# The linear rotor's partition function as a heat trace

## Premises and conventions

I take a rigid linear rotor with moment of inertia $I$ and two distinguishable ends, so that every $J=0,1,2,\dots$ is allowed. It carries no electronic angular momentum, and I leave out the constant nuclear-spin factor. Its orientation is a unit vector $\mathbf n$, and its Hamiltonian is

$$
H=\frac{\mathbf L^2}{2I}=-k\theta\,\Delta,\qquad k\theta=\frac{\hbar^2}{2I},
$$

where $\Delta$ is the Laplacian on the unit sphere, with eigenvalues $-J(J+1)$. I write $\beta=1/kT$ and $s=\beta k\theta=\theta/T$. High temperature means $s\to0^+$. The goal is the expansion of $q=\mathrm{Tr}\,e^{-\beta H}$ and of the rotational heat capacity $C$ per molecule.

## From the density matrix to a trace on the sphere

The unnormalised thermal density matrix $K(\mathbf n,\mathbf n';s)=\langle\mathbf n|e^{-\beta H}|\mathbf n'\rangle$ obeys the Bloch equation, which here is the heat equation

$$
\partial_sK=\Delta K,\qquad K\to\delta(\mathbf n,\mathbf n')\quad(s\to0^+).
$$

Expanding in spherical harmonics and using their addition theorem, with $\gamma$ the angle between $\mathbf n$ and $\mathbf n'$, I get

$$
K=\sum_{J=0}^{\infty}\frac{2J+1}{4\pi}P_J(\cos\gamma)\,e^{-sJ(J+1)} .
$$

At $\gamma=0$ each $P_J$ equals 1. The diagonal is therefore the same at every point, and integrating it over the area $4\pi$ gives

$$
q(s)=\int d\Omega\,K(\mathbf n,\mathbf n;s)=\sum_{J=0}^{\infty}(2J+1)e^{-sJ(J+1)} .
$$

The product rule $e^{-\beta H}=(e^{-\beta H/N})^N$ turns this trace into a sum over closed paths in imaginary time:

$$
q(s)=\int\prod_{j=1}^{N}d\Omega_j\;\prod_{j=1}^{N}K(\mathbf n_j,\mathbf n_{j+1};s/N),\qquad \mathbf n_{N+1}=\mathbf n_1 .
$$

I now need the small-$s$ behaviour of $q$. I first get it from the sum, and then identify its constant term from the local kernel.

## A summation formula with its remainder

Since $J(J+1)=(J+\tfrac12)^2-\tfrac14$,

$$
q=e^{s/4}S(s),\qquad S(s)=\sum_{J=0}^{\infty}f(J+\tfrac12),\qquad f(x)=2x\,e^{-sx^2}.
$$

Let $B_n(x)$ be the Bernoulli polynomials, and let $b_n(x)=B_n(\{x+\tfrac12\})/n!$, where braces denote the fractional part. Between half-integers $b_n'=b_{n-1}$, and for $n\ge2$ the function $b_n$ is continuous. The function $b_1=\{x+\tfrac12\}-\tfrac12$ rises from $-\tfrac12$ to $\tfrac12$ between successive half-integers, and $b_1(0)=0$. Integrating $\int f\,b_1'\,dx$ by parts on each such interval, and on the first piece from 0 to $\tfrac12$, I collect half of $f(J+\tfrac12)$ from either side of each half-integer. Thus

$$
\sum_{J=0}^{\infty}f(J+\tfrac12)=\int_0^\infty f\,dx+\int_0^\infty f'\,b_1\,dx .
$$

I integrate the last term by parts repeatedly. The function $f$ and its derivatives vanish at infinity, and $b_n(0)=B_n(\tfrac12)/n!$ vanishes for odd $n$ because $B_n(1-x)=(-1)^nB_n(x)$. After $2m-1$ further integrations,

$$
S=\int_0^\infty f\,dx-\sum_{k=1}^{m}\frac{B_{2k}(\frac12)}{(2k)!}f^{(2k-1)}(0)-\int_0^\infty b_{2m}f^{(2m)}dx .
$$

This is the Euler–Maclaurin formula in midpoint form.

The integral of $f$ is $1/s$. From $f(x)=2\sum_n(-s)^nx^{2n+1}/n!$ I read off

$$
f^{(2k-1)}(0)=\frac{2(2k-1)!\,(-s)^{k-1}}{(k-1)!},
$$

so the $k$th correction is $(-1)^kB_{2k}(\tfrac12)s^{k-1}/k!$. The generating function

$$
\sum_{n=0}^{\infty}B_n(\tfrac12)\frac{t^n}{n!}=\frac{t/2}{\sinh(t/2)}
$$

supplies $B_2(\tfrac12)=-\tfrac1{12}$, $B_4(\tfrac12)=\tfrac7{240}$ and $B_6(\tfrac12)=-\tfrac{31}{1344}$.

For the remainder I set $g(y)=2ye^{-y^2}$. Then $f(x)=s^{-1/2}g(\sqrt s\,x)$, and

$$
\int_0^\infty|f^{(2m)}|\,dx=s^{m-1}\int_0^\infty|g^{(2m)}(y)|\,dy .
$$

The periodic function $b_{2m}$ is bounded, so the remainder is $O(s^{m-1})$. I choose $m=4$. Both the remainder and the $k=4$ correction are then $O(s^3)$, and

$$
S(s)=\frac1s+\frac1{12}+\frac{7s}{480}+\frac{31s^2}{8064}+O(s^3).
$$

The heat capacity needs derivatives, so I check that this error may be differentiated. With $h=g^{(8)}$,

$$
s\frac{d}{ds}\left[s^{7/2}h(\sqrt s\,x)\right]=s^{7/2}\left[\tfrac72h(y)+\tfrac12y\,h'(y)\right]_{y=\sqrt s\,x}.
$$

The new bracket is again a polynomial times a Gaussian. The same bound therefore holds after one or two applications of $s\,d/ds$, and the error remains $O(s^3)$ under them.

## The expansion of $q$

I multiply $S$ by $e^{s/4}=1+s/4+s^2/32+s^3/384+\dots$ and collect powers:

$$
\begin{aligned}
s^0:&\quad \tfrac14+\tfrac1{12}=\tfrac13,\\
s^1:&\quad \tfrac1{32}+\tfrac1{48}+\tfrac7{480}=\tfrac1{15},\\
s^2:&\quad \tfrac1{384}+\tfrac1{384}+\tfrac7{1920}+\tfrac{31}{8064}=\tfrac4{315}.
\end{aligned}
$$

Hence

$$
\boxed{\,q(s)=\frac1s+\frac13+\frac{s}{15}+\frac{4s^2}{315}+O(s^3)\,}
$$

The leading term is the classical phase-space integral, since

$$
\frac1{h^2}\int d\vartheta\,d\varphi\,dp_\vartheta\,dp_\varphi\,e^{-\beta H_{\rm cl}}=\frac{8\pi^2IkT}{h^2}=\frac1s .
$$

## Why the constant is a curvature term

To make the curvature visible I let the sphere have Gaussian curvature $\kappa$, hence radius $\kappa^{-1/2}$, area $4\pi/\kappa$ and scalar curvature $\mathcal R=2\kappa$. In this section $s$ has the dimension of an area, and $r$ is the geodesic distance. On functions of $r$ the Laplacian is

$$
\Delta=\partial_r^2+\sqrt\kappa\cot(\sqrt\kappa\,r)\,\partial_r .
$$

The Minakshisundaram–Pleijel theorem applies to the heat kernel of a smooth compact Riemannian manifold without boundary. For $r$ below the injectivity radius, here $\pi/\sqrt\kappa$, it gives the termwise differentiable expansion

$$
K\sim\frac{e^{-r^2/4s}}{4\pi s}\,u,\qquad u=u_0(r)+s\,u_1(r)+s^2u_2(r)+\dots
$$

with smooth $u_n$. On the unit sphere the exponent is a Euclidean action. A geodesic of angle $\gamma$ traversed at constant speed in imaginary time $\beta\hbar$ has $S_E=I\gamma^2/(2\beta\hbar)$, and $S_E/\hbar=\gamma^2/4s$.

I insert the expansion into $\partial_sK=\Delta K$. The terms in $r^2/4s^2$ cancel, which leaves

$$
\partial_su=\Delta u-\frac rs\,\partial_ru+\frac{1-\sqrt\kappa\,r\cot(\sqrt\kappa\,r)}{2s}\,u .
$$

At order $s^{-1}$,

$$
r\,u_0'=\tfrac12\left[1-\sqrt\kappa\,r\cot(\sqrt\kappa\,r)\right]u_0 .
$$

The initial delta function has unit weight, and so has the planar Gaussian in front of $u$. This fixes $u_0(0)=1$, and integration gives

$$
u_0=\left[\frac{\sqrt\kappa\,r}{\sin(\sqrt\kappa\,r)}\right]^{1/2}=1+\frac{\kappa r^2}{12}+O(r^4).
$$

At order $s^0$,

$$
u_1=\Delta u_0-r\,u_1'+\tfrac12\left[1-\sqrt\kappa\,r\cot(\sqrt\kappa\,r)\right]u_1 .
$$

At $r=0$ the last two terms vanish because $u_1$ is smooth. There $\Delta r^2=4$, so

$$
u_1(0)=4\cdot\frac{\kappa}{12}=\frac\kappa3=\frac{\mathcal R}6 .
$$

Integrating the diagonal over the sphere, I find

$$
\mathrm{Tr}\,e^{s\Delta}=\frac{1}{4\pi s}\int dA\left[1+\frac{\mathcal R}6s+O(s^2)\right]
=\frac1{\kappa s}+\frac1{4\pi}\int dA\,\frac{\mathcal R}6+O(s).
$$

The second term is $(4\pi/\kappa)(\kappa/3)/(4\pi)=\tfrac13$ for every radius. The constant in $q$ is thus the integral of $\mathcal R/6$ over the sphere, divided by the $4\pi$ of the two-dimensional heat kernel. At $\kappa=1$ it agrees with the constant from the sum.

## Energy and heat capacity

I factor out $1/s$ and expand the logarithm:

$$
\ln q=-\ln s+\ln\left(1+\frac s3+\frac{s^2}{15}+\frac{4s^3}{315}+O(s^4)\right).
$$

The quadratic coefficient is $\tfrac1{15}-\tfrac1{18}=\tfrac1{90}$. The cubic one is $\tfrac4{315}-\tfrac1{45}+\tfrac1{81}=\tfrac8{2835}$. Therefore

$$
\ln q=-\ln s+\frac s3+\frac{s^2}{90}+\frac{8s^3}{2835}+O(s^4).
$$

The error keeps its order under two applications of $s\,d/ds$, by the check above and the product and chain rules. The mean energy is

$$
U=-\frac{\partial\ln q}{\partial\beta}=-k\theta\frac{d\ln q}{ds}
=kT\left[1-\frac s3-\frac{s^2}{45}-\frac{8s^3}{945}+O(s^4)\right].
$$

The term linear in $s$ in $\ln q$ shifts the energy by the temperature-independent amount $-k\theta/3$, which drops out of $C=dU/dT$. With $ds/dT=-s/T$,

$$
\boxed{\,\frac Ck=s^2\frac{d^2\ln q}{ds^2}=1+\frac{s^2}{45}+\frac{16s^3}{945}+O(s^4)\,}
$$

Since $C/k-1=(s^2/45)[1+O(s)]$, the heat capacity exceeds $k$ for all sufficiently small $s$. It approaches the classical value from above as $T\to\infty$.

A maximum follows. Writing $\epsilon=J(J+1)$, I have $C/k=s^2(\langle\epsilon^2\rangle-\langle\epsilon\rangle^2)$. Because $q\ge1$ and $\epsilon\ge2$ for $J\ge1$, for $s\ge1$

$$
0\le\frac Ck\le s^2e^{-2(s-1)}\sum_{J=1}^{\infty}(2J+1)J^2(J+1)^2e^{-J(J+1)} ,
$$

which tends to zero as $s\to\infty$. The continuous function $C$ thus tends to 0 at low temperature and to $k$ at high temperature, and exceeds $k$ in between, so it has a maximum above $k$ at a finite temperature.

## Numerical illustration: a diatomic in a process gas

I model an HBr molecule in a process gas as the rigid rotor above, with an assumed rotational temperature $\theta$ of 12 K, at a gas temperature of 50 K. The results belong to this model. Here $s$ = 0.240.

For comparison I sum the levels directly through $J$ = 30. The first omitted term of $q$ is 2.5 × 10⁻¹⁰². Beyond it the ratio of successive terms, $(2J+3)e^{-2s(J+1)}/(2J+1)$, decreases with $J$ and is below $\tfrac12$, so the whole omitted tail is less than twice that term.

| Expression for $q$ | Value |
|---|---|
| $1/s$ | 4.16667 |
| $1/s+1/3$ | 4.50000 |
| $1/s+1/3+s/15$ | 4.51600 |
| $1/s+1/3+s/15+4s^2/315$ | 4.51673 |
| direct sum | 4.51678 |

The four-term series lies below the direct sum by 4.8 × 10⁻⁵.

For the energy, the direct sum gives $U/k$ = 45.929 K, and the series through $s^3$ in the bracket gives 45.930 K. The constant shift $-\theta/3$ accounts for −4 K of the difference from $T$.

For the heat capacity, the direct sum gives $C/k$ = 1.00157, and the series through $s^3$ gives 1.00151. The term $s^2/45$ alone contributes 0.00128 to the total excess of 0.00157 over the classical value. Per mole the model's rotational heat capacity is 8.3275 J/(K mol), against the classical 8.3145 J/(K mol): at this temperature the rotor is on the side where $C$ exceeds $k$.

The direct sum for $C/k$ is compared here with the series through $s^3$ as the temperature varies, with $\theta$ fixed at 12 K. The two curves merge towards high temperature, where both approach the classical value from above. On cooling, the direct sum passes through its maximum and drops below the classical value, while the truncated series keeps rising.

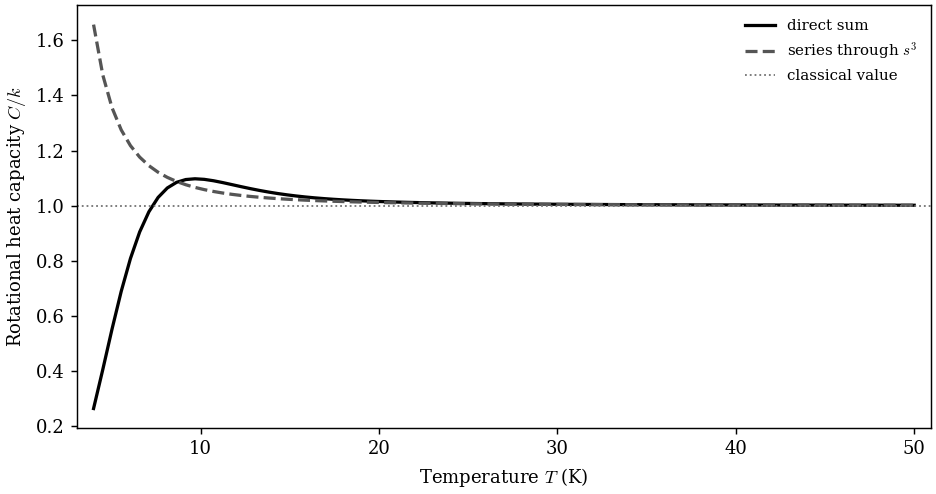

